# Appendix. Indium loss, temperature sensitivity and the wavelength spread over a bowed wafer

The indium content $x$ of $\mathrm{In}_x\mathrm{Ga}_{1-x}\mathrm{N}$ is the fraction of cation sites occupied by indium. Fluxes count atoms per unit area and time. The absolute temperature of the growth surface is $T$, and $\beta=1/(k_BT)$. On a wafer, the subscript 0 attached to $T$, $x$ or another local quantity marks its value at the centre.

## Problem 1. The steady composition and the lost fraction

Model the growth surface as one cation layer with $n_s$ sites per unit area, under the following premises.

- Indium reaches the layer with a flux $f$.
- Growth buries the layer with a total cation flux $g$, and the buried solid has the composition of the layer.
- Indium desorbs with a flux $kx$, where $k=k_\infty e^{-\beta E}$ has the dimension of a flux and $E>0$ is the desorption energy.
- Burial and desorption are the two ways by which indium leaves the layer; no separate indium phase forms.
- The quantities $f$, $g$, $k_\infty$ and $E$ are independent of $T$ and $x$, and the flux ratio $r=f/g$ is less than 1.

Find the steady indium content, the time in which it is approached, and the fraction $L$ of the arriving indium that is lost.

**Solution.** The layer holds $n_sx$ indium atoms per unit area. It gains $f$, and it gives up $gx$ to the solid and $kx$ to the gas. With $\tau$ for time,

$$n_s\frac{dx}{d\tau}=f-(g+k)x. \tag{1}$$

The right side vanishes at

$$x=\frac{f}{g+k}=\frac{r}{1+k/g}. \tag{2}$$

By Eq. (1), a departure from this value decays as $\exp[-(g+k)\tau/n_s]$. The time constant $n_s/(g+k)$ is shorter than $n_s/g$, the time needed to grow one cation layer. The steady state is assumed from here on.

The lost fraction is the desorbing flux divided by the arriving flux:

$$L=\frac{kx}{f}=\frac{k}{g+k}=1-\frac{x}{r}. \tag{3}$$

The last form gives $L$ from the composition and the flux ratio, without knowledge of $k_\infty$ or $E$.

## Problem 2. Temperature sensitivity and apparent activation energy

Find $dx/dT$ at fixed $f$ and $g$. Define the apparent activation energy as $E_{\mathrm{app}}=d\ln x/d\beta$, so that it is positive when heating lowers the indium content, and express it through $L$. Examine the limits of weak and strong loss.

**Solution.** In Eq. (2) the temperature enters through $k$, with

$$\frac{d\ln k}{dT}=\frac{E}{k_BT^2}.$$

From $\ln x=\ln f-\ln(g+k)$, the response of $x$ to $k$ is

$$\frac{d\ln x}{d\ln k}=-\frac{k}{g+k}=-L.$$

The product of the two derivatives is $d\ln x/dT$. Multiplying by $x$ and using Eq. (3) gives

$$\boxed{\frac{dx}{dT}=-x\left(1-\frac{x}{r}\right)\frac{E}{k_BT^2}} \tag{4}$$

Since $d\beta/dT=-1/(k_BT^2)$, the same result reads

$$\boxed{E_{\mathrm{app}}=LE} \tag{5}$$

The apparent activation energy is the desorption energy times the fraction of indium lost.

For $k/g\to0$ the lost fraction tends to zero, $x$ tends to $r$, and $E_{\mathrm{app}}$ vanishes although $E$ is unchanged. For $k/g\to\infty$ the lost fraction tends to 1, $x$ approaches $(f/k_\infty)e^{\beta E}$, and $E_{\mathrm{app}}$ tends to $E$.

Between these limits, $x=r(1-L)$ turns the prefactor of Eq. (4) into

$$xL=rL(1-L)=\frac r4-r\left(L-\frac12\right)^2.$$

Among surfaces compared at the same $r$, $T$ and $E$, the magnitude of $dx/dT$ is therefore greatest when half of the indium is lost, and it then equals $rE/(4k_BT^2)$. Among surfaces compared at the same $x$, $T$ and $E$, it is proportional to $L$.

## Problem 3. A finite temperature interval

(a) Express $x(T)$ through the content $x_0$ and lost fraction $L_0$ at a reference temperature $T_0$.

(b) Show what the slope between two points of a plot of $\ln x$ against $\beta$ measures, and find $E$ from the same two points.

(c) Apply the result to made-up readings at $r$ = 0.3: $x_1$ = 0.155 at $T_1$ = 980 K and $x_2$ = 0.089 at $T_2$ = 1020 K.

**Solution.** (a) The desorption coefficient at $T$ is $k(T_0)e^{-E(\beta-\beta_0)}$. Divide $g+k(T)$ by $g+k(T_0)$ and use Eq. (3), according to which $k(T_0)$ makes up the share $L_0$ of the latter sum and $g$ the share $1-L_0$. Equation (2) then gives

$$x(T)=\frac{x_0}{1-L_0+L_0\,e^{-E(\beta-\beta_0)}}. \tag{6}$$

(b) Differentiating Eq. (3) gives $dL/d\beta=-EL(1-L)$, and hence

$$\frac{d^2\ln x}{d\beta^2}=-E^2L(1-L)<0.$$

The plot is concave, and its slope decreases toward low temperature. Integrating Eq. (5) between the two points shows that the slope of the chord is

$$E_{\mathrm{ch}}=\frac{\ln(x_1/x_2)}{\beta_1-\beta_2}=E\bar L,\qquad \bar L=\frac{1}{\beta_1-\beta_2}\int_{\beta_2}^{\beta_1}L\,d\beta. \tag{7}$$

The chord thus measures $E$ times the lost fraction averaged over $\beta$. To separate the two factors, rearrange Eq. (2) as $r/x-1=(k_\infty/g)e^{-\beta E}$. The logarithm of the left side is linear in $\beta$ with slope $-E$, so

$$E=\frac{1}{\beta_1-\beta_2}\ln\frac{r/x_2-1}{r/x_1-1}. \tag{8}$$

(c) The lost fractions are 0.483 at $T_1$ and 0.703 at $T_2$. Equation (7) gives $E_{\mathrm{ch}}$ = 1.19 eV, and Eq. (8) gives $E$ = 2.00 eV. Their ratio, $\bar L$ = 0.597, lies between the lost fractions at the two ends.

## Problem 4. The meaning of a dilute alloy

Equation (4) holds the total cation flux $g$ fixed. Suppose instead that the gallium flux $G$ is fixed and that all of the gallium is incorporated, so that a loss of indium slows the growth. Find $E_{\mathrm{app}}$ and bound its departure from Eq. (5).

**Solution.** Gallium fills the fraction $1-x$ of the sites, so $g=G/(1-x)$. The steady balance becomes

$$f=\frac{Gx}{1-x}+kx.$$

The second term on the right is $Lf$, and the first is $(1-L)f$. Differentiation at fixed $f$ and $G$ gives

$$0=\frac{Gx}{(1-x)^2}\,d\ln x+kx\,(d\ln x+d\ln k).$$

Dividing by $f$ and inserting $d\ln k=-E\,d\beta$ leads to

$$\left[\frac{1-L}{1-x}+L\right]d\ln x=LE\,d\beta.$$

The bracket equals $(1-Lx)/(1-x)$, so that

$$E_{\mathrm{app}}=LE\,\frac{1-x}{1-Lx}=LE\left[1-\frac{x(1-L)}{1-Lx}\right]. \tag{9}$$

Because $1-L\le1-Lx$, the fraction subtracted in the last bracket lies between 0 and $x$. At fixed gallium flux, the apparent activation energy therefore falls short of $LE$ by a relative amount of at most $x$, and Eqs. (4) and (5) are recovered in the dilute limit $x\to0$. The following problems use fixed $g$ unless fixed $G$ is specified.

## Problem 5. The bow of the wafer

A sapphire wafer of radius $R$ and thickness $t_w$ has its $c$ axis normal to its faces. Its in-plane expansion coefficient is $\alpha$ and its thermal conductivity along the normal is $K_w$, both taken as constant. A heat flux $q_0$ passes upward through it. The upper face carries a film of thickness $t_f$ with a prescribed equibiaxial stress $\sigma_f$, counted positive in tension.

Assume linear elasticity, small slopes, a free edge and no gravitational load. Treat the film as a force per unit length $N=\sigma_ft_f$ acting at the upper face. In the mechanical problem, take the heat flux and the mid-plane temperature as uniform at their central values. Find the curvature $\kappa$, counted positive when the edge lies above the centre.

**Solution.** Let axis 3 lie along $c$, and let both in-plane elastic strains equal $e$. The trigonal constant $C_{14}$ multiplies shear strains and the difference of the two in-plane strains, all of which vanish here. The normal stress is zero, so $2C_{13}e+C_{33}e_3=0$. The in-plane stress $(C_{11}+C_{12})e+C_{13}e_3$ is then $Me$, with the biaxial modulus

$$M=C_{11}+C_{12}-\frac{2C_{13}^2}{C_{33}}. \tag{10}$$

Measure $z$ upward from the mid-plane and $\rho$ outward from the axis. A wafer bent to the height profile $w=\kappa\rho^2/2$ has the in-plane strain $e_m-\kappa z$, where $e_m$ is the strain of the mid-plane relative to its freely expanded state. By Fourier's law the temperature at height $z$ differs from that of the mid-plane by $-q_0z/K_w$. Subtracting the corresponding thermal strain leaves the stress

$$\sigma(z)=M\left(e_m-\kappa z+\frac{\alpha q_0z}{K_w}\right).$$

At a free edge the net force and the net moment vanish. The force condition, $Me_mt_w+N=0$, fixes $e_m$. The moment condition is

$$\int_{-t_w/2}^{t_w/2}\sigma z\,dz+\frac{Nt_w}{2}=\frac{Mt_w^3}{12}\left(\frac{\alpha q_0}{K_w}-\kappa\right)+\frac{Nt_w}{2}=0.$$

The curvature and the bow $b$, defined as the height of the edge above the centre, follow as

$$\kappa=\frac{\alpha q_0}{K_w}+\frac{6\sigma_ft_f}{Mt_w^2},\qquad b=\frac{\kappa R^2}{2}. \tag{11}$$

For $\alpha>0$, heating from below raises the edge. A tensile film raises it further, and a compressive film lowers it.

## Problem 6. From the bow to the surface temperature

The wafer is held above a flat susceptor of uniform temperature $T_s$, with a gap $d_0$ at its centre. The gap contains a gas of constant thermal conductivity $K_g$. The growth surface gives up the heat flux $q=H(T-T_c)$ to surroundings at $T_c<T_s$, with a constant transfer coefficient $H$.

Assume that heat flows along the normal and crosses the gap by conduction, that the wafer exchanges no radiation, and that the film and the interfaces add no thermal resistance. Find $T(\rho)$ for a gap that stays open over the whole wafer.

**Solution.** With the variable $u=\rho^2/R^2$, the local gap is $d=d_0+bu$. The gap and the wafer are thermal resistances in series, so

$$T_s-T=q\left(\frac{d}{K_g}+\frac{t_w}{K_w}\right).$$

Inserting $q=H(T-T_c)$ and solving for $T$ gives

$$T=T_c+\frac{T_s-T_c}{1+B},\qquad B=H\left(\frac{d}{K_g}+\frac{t_w}{K_w}\right). \tag{12}$$

At the centre the heat flux is $q_0=H(T_0-T_c)$, and the fall of temperature per unit widening of the gap is

$$\Gamma=-\left.\frac{dT}{dd}\right|_{d_0}=\frac{q_0}{K_g(1+B_0)}. \tag{13}$$

Away from the centre, $1+B=(1+B_0)[1+\Gamma bu/(T_0-T_c)]$. Equation (12) therefore becomes

$$T(u)=T_0-\frac{\Gamma bu}{1+\Gamma bu/(T_0-T_c)}. \tag{14}$$

To first order in the bow, $T-T_0=-\Gamma bu$. A wafer with positive bow is colder at its edge than at its centre.

## Problem 7. From the temperature to the wavelength

An InGaN layer is grown on the bowed wafer with $f$ and $g$ uniform. After growth, its emission is read at one common temperature. Assume that the photon energy depends on position through the indium content according to

$$\varepsilon=\varepsilon_0-s\,(x-x_0), \tag{15}$$

with a constant $s>0$. To first order in the bow, find the difference $\Delta\lambda$ between the vacuum wavelengths at the edge and at the centre, and the mean and standard deviation of the wavelength over the wafer area.

**Solution.** From $\lambda=hc/\varepsilon$, with Planck's constant $h$ and the speed of light $c$, it follows that $d\lambda/dx=s\lambda^2/(hc)$. Combining this with Eq. (4) gives the shortening of the wavelength per unit rise of the growth temperature:

$$S=-\left.\frac{d\lambda}{dT}\right|_{T_0}=\frac{s\lambda_0^2}{hc}\,\frac{x_0L_0E}{k_BT_0^2}. \tag{16}$$

The first-order temperature change $-\Gamma bu$ then produces $\lambda(u)=\lambda_0+u\,\Delta\lambda$, where

$$\boxed{\Delta\lambda=S\,\Gamma\,b=\frac{s\lambda_0^2}{hc}\;\frac{x_0L_0E}{k_BT_0^2}\;\frac{q_0}{K_g(1+B_0)}\;\frac{\kappa R^2}{2}} \tag{17}$$

For positive bow the colder edge retains more indium and emits at the longer wavelength.

A ring of width $d\rho$ covers the fraction $2\rho\,d\rho/R^2=du$ of the wafer. Weighted by area, $u$ is thus uniformly distributed between 0 and 1, with mean $1/2$ and variance $\int_0^1(u-\tfrac12)^2du=1/12$. The wavelength is uniformly distributed between its central and edge values, with mean and standard deviation

$$\langle\lambda\rangle=\lambda_0+\frac{\Delta\lambda}{2},\qquad \sigma_\lambda=\frac{|\Delta\lambda|}{\sqrt{12}}. \tag{18}$$

## Problem 8. A bowed sapphire wafer of 150 mm diameter

A wafer of diameter 150 mm and thickness 1 mm is run at a central temperature $T_0$ = 1000 K with $r$ = 0.3. At its centre the layer has $x_0$ = 0.12 and emits at $\lambda_0$ = 450 nm.

For sapphire take the compiled elastic constants $C_{11}$ = 497.4 GPa (Liu 2023) and $C_{12}$ = 162.8 GPa, $C_{13}$ = 116 GPa and $C_{33}$ = 500.9 GPa (Oses 2018). They are listed without a temperature, and their use at $T_0$ is an assumption. The parameters in the table are assumed, so the results are those of this model system.

| Assumed parameter | Value |
|---|---|
| Desorption energy $E$ | 2 eV |
| Slope $s$ of the photon energy | 4 eV |
| Wafer expansion coefficient $\alpha$ at $T_0$ | 9 × 10⁻⁶ K⁻¹ |
| Wafer conductivity $K_w$ at $T_0$ | 8 W/(m K) |
| Gas conductivity $K_g$ | 0.1 W/(m K) |
| Central gap $d_0$ | 100 µm |
| Transfer coefficient $H$ | 30 W/(m² K) |
| Temperature $T_c$ of the surroundings | 350 K |
| Thickness $t_f$ of the film beneath the InGaN | 4 µm |
| Film stress $\sigma_f$ during InGaN growth | −0.3 GPa |

The InGaN layer is assumed to add nothing to the film force $N$.

(a) Find the bow and the temperature difference between edge and centre.

(b) Find the wavelength spread to first order, and compare it with the result obtained without linearising.

(c) Find the bow and the range of film stress that keep $|\Delta\lambda|$ within 2 nm to first order.

(d) At the original bow, find the increase of growth rate that meets the same limit with $T_0$ and $x_0$ unchanged.

**Solution.** (a) The central heat flux is $q_0$ = 19500 W/m², and $B_0$ = 0.0338. By Eq. (12) the susceptor must be at 1022 K. Equation (10) gives $M$ = 606 GPa.

In Eq. (11) the heat flux contributes 0.0219 m⁻¹ to the curvature and the film contributes −0.0119 m⁻¹. The sum is $\kappa$ = 0.0101 m⁻¹, which raises the edge by $b$ = 28.3 µm. Equation (13) gives $\Gamma$ = 0.189 K/µm, so to first order the edge is 5.34 K colder than the centre.

(b) The lost fraction at the centre is $L_0=1-x_0/r$ = 0.60, and the apparent activation energy is 1.20 eV. Equation (4) gives $dx/dT$ = −0.00167 K⁻¹, so the indium content at the edge exceeds that at the centre by 0.00892. With $d\lambda/dx$ = 653 nm, Eq. (16) gives $S$ = 1.09 nm/K.

Equations (17) and (18) then yield $\Delta\lambda$ = **5.83 nm**, a mean wavelength of 452.9 nm and a standard deviation of 1.68 nm. Using $E$ in place of $E_{\mathrm{app}}$ would overstate the spread by the factor $1/L_0$ = 1.67. If the gallium flux is fixed instead of $g$, with the same central values and the same emission law, Eq. (9) multiplies the spread by 0.948 and gives 5.53 nm.

Without linearising, the temperature follows from Eq. (14), the composition from Eq. (6) and the wavelength from Eq. (15). The standard deviation is obtained by integration over $u$.

| Quantity | First order | Eqs. (14), (6), (15) |
|---|---|---|
| Temperature drop from centre to edge (K) | 5.34 | 5.30 |
| Indium content at the edge | 0.1289 | 0.1290 |
| $\Delta\lambda$ (nm) | 5.83 | 5.96 |
| $\sigma_\lambda$ (nm) | 1.68 | 1.72 |

The unlinearised $\Delta\lambda$ exceeds the first-order value by 2.2 percent.

(c) Denote the permitted spread by $\Delta\lambda_*$. With $T_0$ and $d_0$ held fixed, $S$ and $\Gamma$ are unchanged, and Eq. (17) requires $|b|\le b_*=\Delta\lambda_*/(S\Gamma)$, which is 9.71 µm. By Eq. (11) the wafer is flat at the film stress

$$\sigma_{\mathrm{flat}}=-\frac{\alpha q_0Mt_w^2}{6K_wt_f},$$

and the bow reaches $\pm b_*$ when the stress departs from this value by

$$\pm\,\delta\sigma=\pm\frac{Mt_w^2\,b_*}{3t_fR^2}.$$

The stress must lie within 0.087 GPa of −0.554 GPa. At fixed thicknesses, this tolerance shrinks as $1/R^2$.

(d) Let $g$ be multiplied by $m$, with $k_\infty$ and $E$ unchanged and the growth time shortened to keep the layer thickness. At fixed $T_0$ the coefficient $k$ stays the same. To keep $x_0$, Eq. (2) requires the new indium flux $f'=x_0(mg+k)$. The desorbing flux $kx_0$ is unchanged, so the new lost fraction $L'$ and spread $\Delta\lambda'$ obey

$$\frac{f'}{f}=m(1-L_0)+L_0,\qquad \frac{\Delta\lambda'}{\Delta\lambda}=\frac{L'}{L_0}=\frac{f}{f'}. \tag{19}$$

| $m$ | $f'/f$ | $L'$ | $E_{\mathrm{app}}$ (eV) | $\Delta\lambda'$ (nm) |
|---|---|---|---|---|
| 1 | 1 | 0.600 | 1.20 | 5.83 |
| 2 | 1.40 | 0.429 | 0.857 | 4.16 |
| 4 | 2.20 | 0.273 | 0.545 | 2.65 |

Setting $\Delta\lambda'=\Delta\lambda_*$ in Eq. (19) gives

$$m=\frac{\Delta\lambda/\Delta\lambda_*-L_0}{1-L_0}.$$

The growth rate must rise by a factor of 5.79 and the indium flux by a factor of 2.91. The lost fraction then falls from 0.60 to 0.21 and the apparent activation energy to 0.412 eV, so that the same bow of 28.3 µm spreads the wavelength over 2 nm.

The curves of $x(T)$ flatten as growth becomes faster, so a colder edge gains less indium. They follow from Eq. (6) with $L'$ in place of $L_0$ and $E$ = 2 eV, for $m$ = 1, 2 and 5.79, and all pass through $x_0$ = 0.12 at $T_0$ = 1000 K with a slope proportional to $L'$. On the cold side the loss dies out and each curve levels off at its own flux ratio $f'/(mg)$, which lies closer to $x_0$ the larger $m$ is.

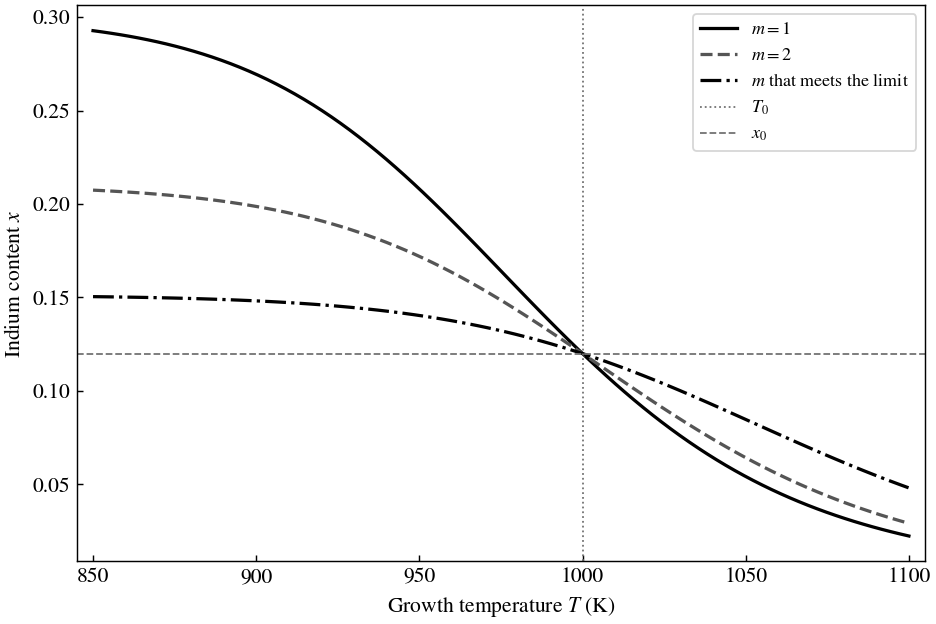

